# Transamination conversion in a closed ammonia dose

A surface left by a Ti(NMe₂)₄ dose carries dimethylamide ligands. Ammonia can replace them one for one:

$$\text{Ti–NMe}_2 + \text{NH}_3(g) \rightleftharpoons \text{Ti–NH}_2 + \text{HNMe}_2(g).$$

The five problems below find how many ligands remain when the dose reaches equilibrium in a closed chamber. At each **Predict** line, stop and write down an answer before reading on.

**Premises and symbols.**

- There are $N$ exchangeable ligands, all equivalent and independent, so surface activities are proportional to ligand fractions.
- The chamber is closed and isothermal. It starts with $rN$ molecules of NH₃ and no amine, where $r>0$.
- The gases are ideal, and the exchange above is the sole process: there is no other adsorption and no condensation between neighbouring NH₂ groups.
- $K>0$ is the dimensionless equilibrium constant of the exchange as written, $x$ is the exchanged fraction, and $u=1-x$ is the residual fraction.

**Predict:** Will the pressure in the closed chamber rise, fall or stay the same as the exchange proceeds?

## Problem 1. From ligand count to equilibrium equation

Express all four amounts through $x$. Find the equation for $x$ at equilibrium, and decide whether the chamber volume enters it.

**Solution.** Each exchange consumes one NH₃ and releases one HNMe₂:

| Species | Start | Equilibrium |
|---|---|---|
| Ti–NMe₂ | $N$ | $N(1-x)$ |
| Ti–NH₂ | 0 | $Nx$ |
| NH₃ | $rN$ | $N(r-x)$ |
| HNMe₂ | 0 | $Nx$ |

The gas total is $N(r-x)+Nx=rN$ at every stage. At fixed volume and temperature the total pressure therefore stays the same and does not reveal the progress of the exchange.

Both partial pressures equal the molecule number times $k_BT/V$, so this factor cancels in their ratio. The law of mass action gives

$$K=\frac{x}{1-x}\cdot\frac{x}{r-x},\qquad\text{or}\qquad x^2=K(1-x)(r-x).$$

The volume does not enter separately. It matters through $r$ if the dose is set by pressure.

**Predict:** The equation is quadratic for $K\neq1$. Can both of its roots be physical?

## Problem 2. The physical root

Rewrite the equation for the residual fraction $u$, solve it, and show that one root alone lies in $0<u<1$.

**Solution.** With $x=1-u$ the equation becomes

$$(1-u)^2=Ku\,(r-1+u),$$

and collecting powers gives

$$(K-1)u^2+\left[K(r-1)+2\right]u-1=0.$$

The discriminant is

$$D=\left[K(r-1)+2\right]^2+4(K-1)=K^2(r-1)^2+4Kr.$$

Rationalising the numerator of the quadratic formula puts the roots in the form

$$u_\pm=\frac{2}{K(r-1)+2\pm\sqrt D}.$$

Since $4Kr>0$, we have $\sqrt D>K|r-1|$. This settles both signs:

- For the plus sign the denominator exceeds 2, so $0<u_+<1$.
- For the minus sign the denominator is below 2. Then $u_-$ is either negative or larger than 1, and both are excluded. At $K=1$ this denominator vanishes and the equation, now linear, has the single root $u_+$.

Hence

$$\boxed{u=\frac{2}{K(r-1)+2+\sqrt{K^2(r-1)^2+4Kr}}}$$

The ammonia supply is respected too. With $0<x<1$, the left side of $x^2=K(1-x)(r-x)$ is positive, which requires $r>x$.

**Predict:** Let $K$ become very large. Does doubling $K$ halve the residual fraction for every $r$?

## Problem 3. Three regimes at large K

Find the behaviour of $u$ as $K\to\infty$ at fixed $r$, for $r>1$, $r=1$ and $r<1$.

**Solution.**

*Excess ammonia, $r>1$.* Multiply the boxed result by $K$ and divide numerator and denominator by $K$:

$$Ku=\frac{2}{(r-1)+2/K+\sqrt{(r-1)^2+4r/K}}\;\longrightarrow\;\frac{1}{r-1}.$$

The residual fraction scales as $1/[K(r-1)]$, and doubling $K$ halves it in this limit.

*Matched ammonia, $r=1$.* Now $\sqrt D=2\sqrt K$, and

$$u=\frac{1}{1+\sqrt K}.$$

The decay follows $K^{-1/2}$, so halving the residual takes a fourfold $K$ in the limit. The reason is visible in the balance: the remaining NH₃ is $N(1-x)$, which vanishes together with the remaining ligand.

*Scarce ammonia, $r<1$.* For large $K$,

$$\sqrt D=K(1-r)+\frac{2r}{1-r}+O(1/K).$$

The terms proportional to $K$ cancel in the denominator, which tends to $2+2r/(1-r)=2/(1-r)$. Thus $u\to1-r$: the ammonia runs out, and a larger $K$ cannot remove the rest.

So the answer to the prediction is no. The inverse scaling with $K$ belongs to $r>1$.

How much does a larger $K$ help when ammonia is scarce, matched or in excess? The boxed root $u$ is plotted against $K$ on logarithmic axes, with $r$ held at 1/2, 1 and 2. At large $K$ the curve for $r=2$ falls as $1/K$ and the one for $r=1$ only half as steeply, while the curve for $r=1/2$ levels off at $1-r=1/2$.

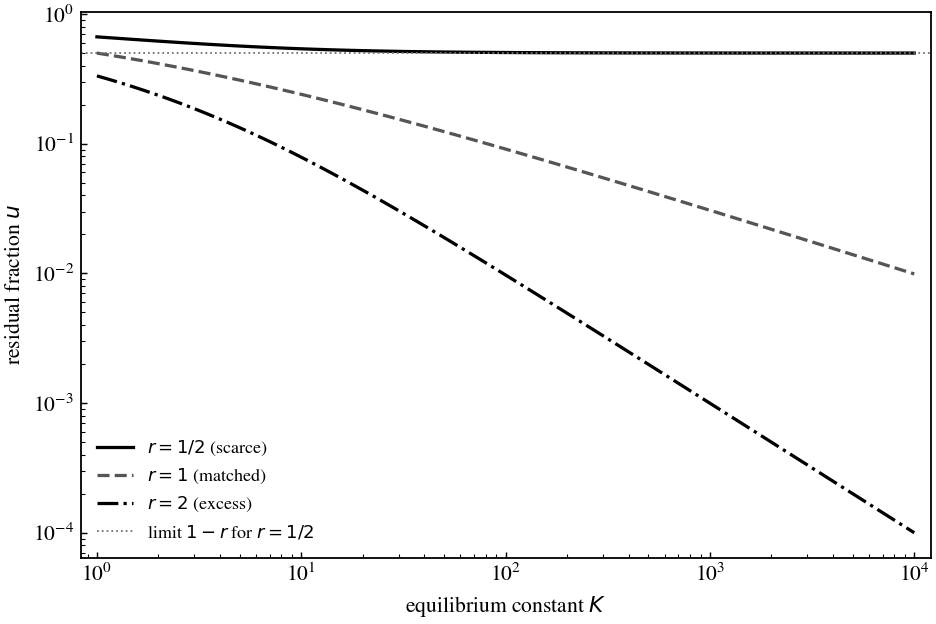

**Predict:** Suppose $K$ is modest but $r$ is very large. Does the estimate $1/[K(r-1)]$ still hold?

## Problem 4. Error bounds for the estimate

Let $r>1$ and define $\varepsilon=1/[K(r-1)]$. Show that $\varepsilon$ overestimates $u$, find a lower bound when $\varepsilon<1$, and answer the prediction.

**Solution.** Divide $(1-u)^2=Ku(r-1+u)$ by $1+u/(r-1)$:

$$\frac{u}{\varepsilon}=K(r-1)u=\frac{(1-u)^2}{1+u/(r-1)}.$$

The numerator is below 1 and the denominator above 1, so $u<\varepsilon$. The right side decreases as $u$ grows from 0 to 1. Replacing $u$ by the larger value $\varepsilon<1$ therefore lowers it, and

$$\varepsilon\,\frac{(1-\varepsilon)^2}{1+\varepsilon/(r-1)}<u<\varepsilon.$$

The two bounds merge when both $\varepsilon$ and $\varepsilon/(r-1)$ tend to zero. This happens for $K\to\infty$ at fixed $r>1$, and equally for $r\to\infty$ at fixed $K$. The prediction is answered: a large ammonia excess can take the place of a large equilibrium constant.

**Predict:** If $K$ is below 1, can a closed dose still exchange most of the ligands?

## Problem 5. A Ti(NMe₂)₄-derived surface in excess ammonia

A closed chamber of volume 2000 cm³ at 473 K is filled with NH₃ to 130 Pa before exchange begins. Its reactive area is 2000 cm². The model surface has an assumed density of 4 exchangeable ligands per nm². Two assumed equilibrium constants are compared, $K=$ 5 and $K=$ 0.5.

(a) Find $r$.
(b) Find the residual fraction for each $K$.
(c) For $K=$ 5, find the initial NH₃ pressure that leaves 0.1 % of the ligands.

**Solution.**

**(a)** With ligand density $\sigma$ and reactive area $A$, the ligand number is $N=\sigma A$. The ideal gas law gives

$$r=\frac{pV}{k_BT\,\sigma A},$$

which is 49.8 NH₃ molecules per ligand.

**(b)** The estimate $\varepsilon$, the lower bound of Problem 4 and the boxed root of Problem 2 give:

| Assumed $K$ | Lower bound (%) | Root $u$ (%) | Estimate $\varepsilon$ (%) |
|---|---|---|---|
| 5 | 0.407 | 0.407 | 0.410 |
| 0.5 | 3.77 | 3.79 | 4.10 |

Even with $K$ below 1, more than nine tenths of the ligands are exchanged in this model. The excess keeps the amine-to-ammonia ratio in the gas, $x/(r-x)$, low: it is 0.0197 for $K=$ 0.5. Mass action then requires a surface ratio $x/(1-x)$ equal to $K$ divided by that small number.

For $K=$ 5, the remaining dimethylamide density is $\sigma u=$ 0.0163 per nm².

**(c)** The equation in $u$ is linear in $r$, so no approximation is needed:

$$r=1-u+\frac{(1-u)^2}{Ku}.$$

The target requires $r=$ 201. Inverting the formula of part (a),

$$p=\frac{r\,k_BT\,\sigma A}{V},$$

gives an initial pressure of 524 Pa.

These values belong to the model with its assumed $K$ and $\sigma$. Under the stated premises, the result to carry forward is

$$\boxed{x^2=K(1-x)(r-x),\qquad 1-x\simeq\frac{1}{K(r-1)}}$$

where the second relation holds for $r>1$ when $K(r-1)\gg1$ and $K(r-1)^2\gg1$.